# How far does a straight line in the curvature reach?

In the Colle–Salvetti model of electron correlation, a Hartree–Fock pair density is thinned where two electrons are close and raised a little farther out. The energy gained depends on how the pair density starts out around contact. Averaged over directions, it is taken as proportional to $1+Kx^2$, where $x$ is the electron separation in units of a length that shrinks as the density $\rho$ grows. The number $K$ is the curvature.

Panel (b) shows the energy per electron, $e/\rho$, against $K$ in the high-density limit. "Exact" means that the model's radial integral is done in full, not that the correlation energy is exact. The dashed line is the simple formula on trial.

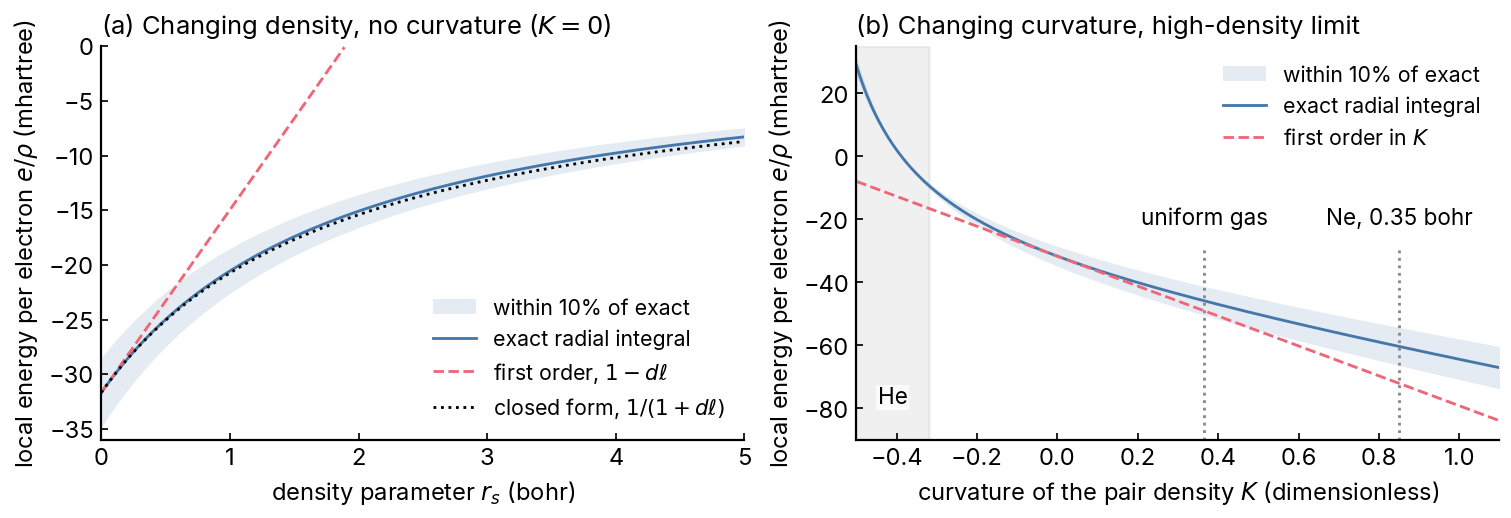

## One identity gives the whole error

Write $L=1+\tfrac32K$ and $w=1-\pi/4=0.2146$, and let $-a$ be the energy at $K=0$. The full integral is then

$$\frac{e}{\rho}=-\frac{a}{w}\left[\frac{(1+K)(1+2K)}{L}-\frac{\pi}{4}L\right].$$

Behind it is a fractional cut in the pair density proportional to $e^{-x^2}(1-gx)$, which becomes a rise beyond $x=1/g$. The number $g$ is set so that pairs are moved, not destroyed. The first term in the square bracket comes from the $1$ in $1-gx$, the second from the $-gx$, each integrated over all separations.

Now use

$$(1+K)(1+2K)=L^2-\tfrac14K^2 .$$

The square bracket becomes $wL-K^2/(4L)$, so

$$\frac{e}{\rho}=-aL\,(1-\delta),\qquad \delta=\frac{K^2}{4wL^2}.$$

The factor $-aL$ is exactly the dashed line. Everything it misses sits in $\delta$, with no further terms. Since $\delta$ is never negative and $L>0$ over the range drawn, the solid curve can touch the line at $K=0$ but never pass below it.

For the line to be within 10% of the full integral, we need $1/(1-\delta)\le1.1$, or $\delta\le 1/11$. This means

$$\frac{|K|}{L}\le 2\sqrt{\frac{w}{11}}=0.279 .$$

Solving for each sign of $K$ gives the range

$$-0.20\lesssim K\lesssim 0.48 .$$

It is lopsided because $L$ shrinks on the negative side, which magnifies the error.

## Test on the curves

Follow the dashed line in panel (b) to the right until it drops out of the shaded band. This should happen between the two dotted verticals, a little beyond the one for the uniform gas. The line therefore serves a uniform gas in the high-density limit.

At the neon mark, a point between the atom's shells, $K=0.85$ and the formula gives $\delta=0.163$. The dashed value should therefore be $1/(1-0.163)=1.19$ times the solid one. Read both heights there and divide.

The left side offers a sharper check. The full energy must vanish when $\delta=1$, that is, when $K/L=-2\sqrt w=-0.93$. Read $K$ where the solid curve crosses zero and insert it.

That crossing lies in the grey strip, which marks curvatures found in helium. Helium has no point with $K$ above the strip's right edge, so the line is outside its 10% range everywhere in that atom. The solid curve is no safe replacement: for negative $K$, the assumed pair density $1+Kx^2$ itself turns negative at large $x$.

## The same question for density

The range in $K$ was derived for the high-density limit. Panel (a) keeps $K=0$ and lowers the density instead; $r_s$ is the radius of a sphere that holds one electron on average. Here the straight line, $1-d\ell$ with $\ell=\rho^{-1/3}$ and $d$ a constant, leaves the band near $r_s=0.6$ bohr. The dotted form $1/(1+d\ell)$ has the same starting slope, yet it stays in the band all the way to 5 bohr.

So two ranges hold, each along its own axis: $K$ from about $-0.20$ to $0.48$ for the line at high density, and $r_s$ up to at least 5 bohr for the closed form at zero curvature.